Zero-temperature-coefficient bias of a square-law transistor

PROBLEM

A model n-channel silicon transistor with a thick gate oxide has its source tied to its body and V_DS = 5 V. Its threshold falls at the constant rate κ = −dV_T/dT = 3 mV/K. Assumed parameters at T₀ = 300 K are V_T0 = 1.2 V and β₀ = 1 mA/V². Mobility varies as T^(−m), with T the absolute temperature and m = 1.5 assumed. Oxide capacitance, channel width and channel length do not vary with T, and channel-length modulation is left out.

(a) Which fixed V_GS makes dI/dT = 0 at T₀, and what is the current?
(b) With that V_GS held, what is the current at 250 K and 400 K?
(c) What changes if m = 2 is assumed instead?

SOLUTION, WITH MARGIN COMMENTS

Beside “saturation current”:
Write V = V_GS − V_T for the overdrive. For 0 < V ≤ V_DS,
I = (β/2)V², β = β₀(T₀/T)^m.
The factor β inherits the power law of the mobility because its other factors are constant.

Beside “differentiate”:
V_GS is held fixed, so dV/dT = −dV_T/dT = +κ. The falling threshold raises the current while the falling mobility lowers it:
(1/I) dI/dT = 2κ/V − m/T.
Both terms have the unit 1/K. Setting their sum to zero at T₀ gives
V = 2κT₀/m.

Beside “insert numbers” (a):
V = 2 × 3 mV/K × 300 K / 1.5 = 1.20 V
V_GS = V_T0 + V = 2.40 V
I = (β₀/2)V² = 0.7200 mA

Beside “temperature independent” (b):
The condition fixes the slope at one temperature. At other temperatures the same V_GS gives V = 2κT₀/m + κ(T − T₀). Put this into the slope and collect terms:
(1/I) dI/dT = (2 − m)κ(T − T₀)/(TV).
For m < 2 the slope is negative below T₀ and positive above it, so the current has a minimum at T₀. For m > 2 it has a maximum.

T = 250 K: V = 1.05 V, I = 0.7246 mA
T = 300 K: V = 1.20 V, I = 0.7200 mA
T = 400 K: V = 1.50 V, I = 0.7307 mA

Each V lies between zero and V_DS, so the saturation law applies in all three rows.

Beside “the required V_GS”:
To place the zero of the slope at another temperature T, insert V_T = V_T0 − κ(T − T₀) into V_GS = V_T + 2κT/m:
V_GS = V_T0 + κT₀ + (2/m − 1)κT.
For m = 1.5 the required value rises from 2.40 V at 300 K to 2.50 V at 400 K.

Beside “m = 2” (c):
The last term vanishes, and one gate voltage serves every temperature:
V_GS = V_T0 + κT₀ = 2.10 V.
The overdrive is then V = κT. Its square grows as T² while β falls as T^(−2), so T cancels from the current itself:
I = (β₀/2)(κT₀)² = 0.405 mA.
This holds for constant κ and 0 < κT ≤ V_DS. At 400 K the overdrive is 1.20 V, which meets the condition.

The relative current I(T)/I(T₀) is plotted against temperature for m = 1.5, 2 and 2.5, with κ = 3 mV/K and T₀ = 300 K. For each m, V_GS is held at the value that makes the slope zero at T₀. The curve has a minimum there for the smallest m and a maximum for the largest, while for m = 2 it is flat over the whole range.

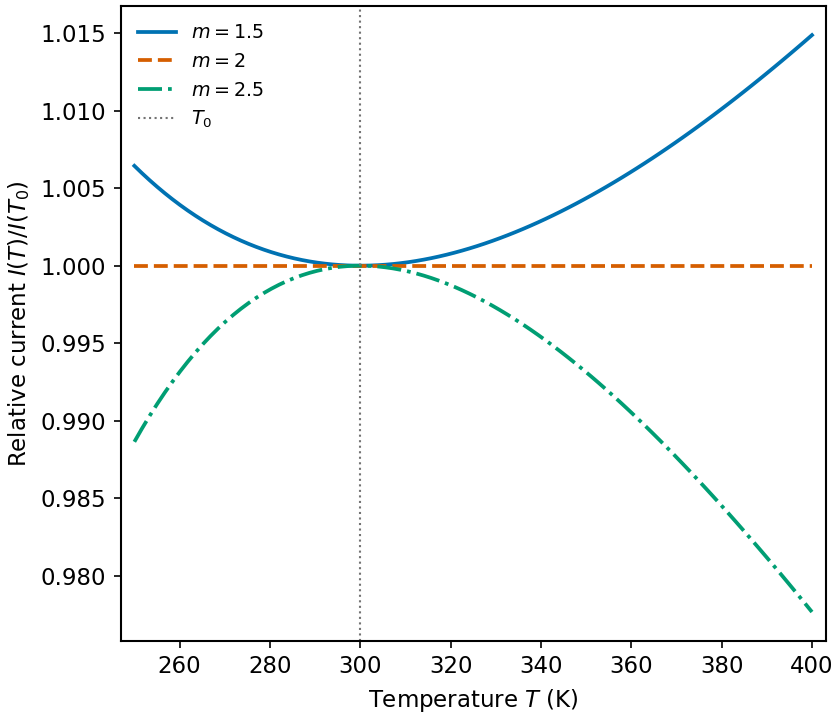

